# A natural unit of field for a tunnelling spin

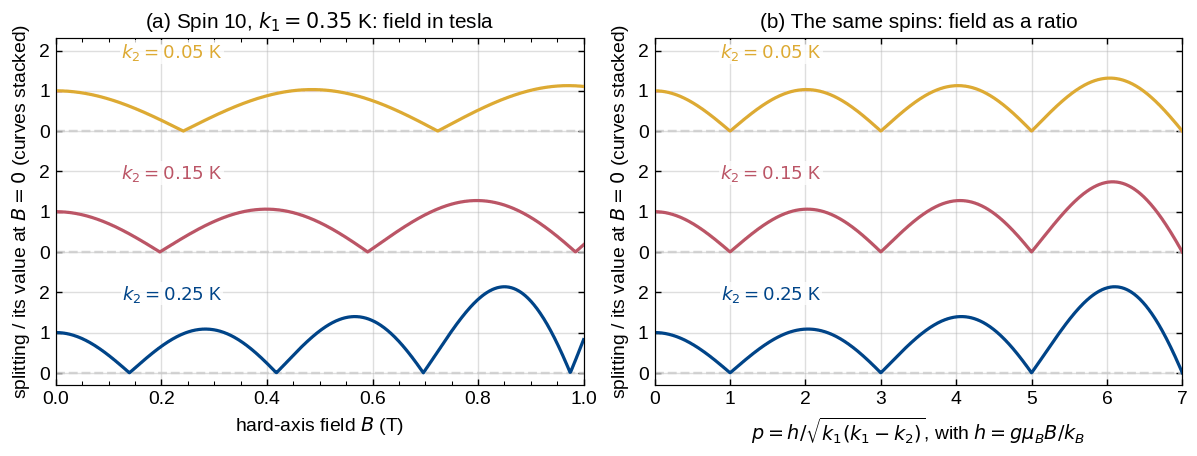

A spin $S=10$ with energy operator (in kelvin)

$$H=k_1S_z^2+k_2S_y^2-hS_z,\qquad h=g\mu_BB/k_B,\qquad 0<k_2<k_1,$$

has two wells, near $+x$ and $-x$. Tunnelling between them splits the ground doublet. The figure shows this splitting, from diagonalizing $H$ with $g=2$, while a field $B$ is applied along the hard axis $z$. Each curve is divided by its own zero-field value. Those values range from $5.5\times10^{-3}$ K (yellow) to $7.2\times10^{-10}$ K (blue).

## From three combs to one

In panel (a) each curve touches zero at evenly spaced fields, with a different spacing for each $k_2$. In panel (b) the field is measured in units of $\sqrt{k_1(k_1-k_2)}$, and the zeros line up. Read off the values of $p$ at which they stand: they form a simple series.

The series comes from interference. The spin can pass from one well to the other through $+y$ or through $-y$. The two amplitudes are equal in size, and their relative phase is $2\pi S-\pi p$, so

$$\text{splitting}\;\propto\;\left|\cos\!\left(\pi S-\frac{\pi p}{2}\right)\right|\times(\text{a smooth factor}).$$

The path argument holds for large $S$, but for this $H$ the positions of the zeros are exact, up to $p=2S-1$.

Test the unit on the blue curve. Its fourth zero, near 0.97 T, lies seven units from the origin, so one unit is about 0.139 T. Multiplied by $g\mu_B/k_B=1.343$ K/T, this gives 0.19 K, in agreement with $\sqrt{0.35\times0.10}$ K.

The heights do not collapse. Compare the last humps in (b): the larger $k_2$, the more the hump has grown. The field weakens the damping along each path, and this smooth factor depends on more than $p$. One ratio fixes where tunnelling stops, but not how strong it is in between.

## A new case

Take $S=19/2$, $k_1=0.35$ K and $k_2=0.275$ K. Where does the splitting vanish?

**The unit.** Compared with the yellow curve, $k_1-k_2$ has dropped from 0.30 K to 0.075 K, a factor of four. The unit of field is therefore halved.

**The series.** The size of the spin does not enter the spacing, but $2\pi S$ is now an odd multiple of $\pi$. The zeros move to even $p$, starting at $p=0$, where time reversal demands a degenerate doublet.

**The fields.** The next zero, at $p=2$, is two halved units from the origin. That is exactly the field at which the yellow curve in (a) first touches zero. The one after it, at $p=4$, lies at twice that field, close to the top of a yellow hump.

The rule belongs to this quadratic $H$: in a real molecule, even a small fourth-order anisotropy can change the spacing considerably.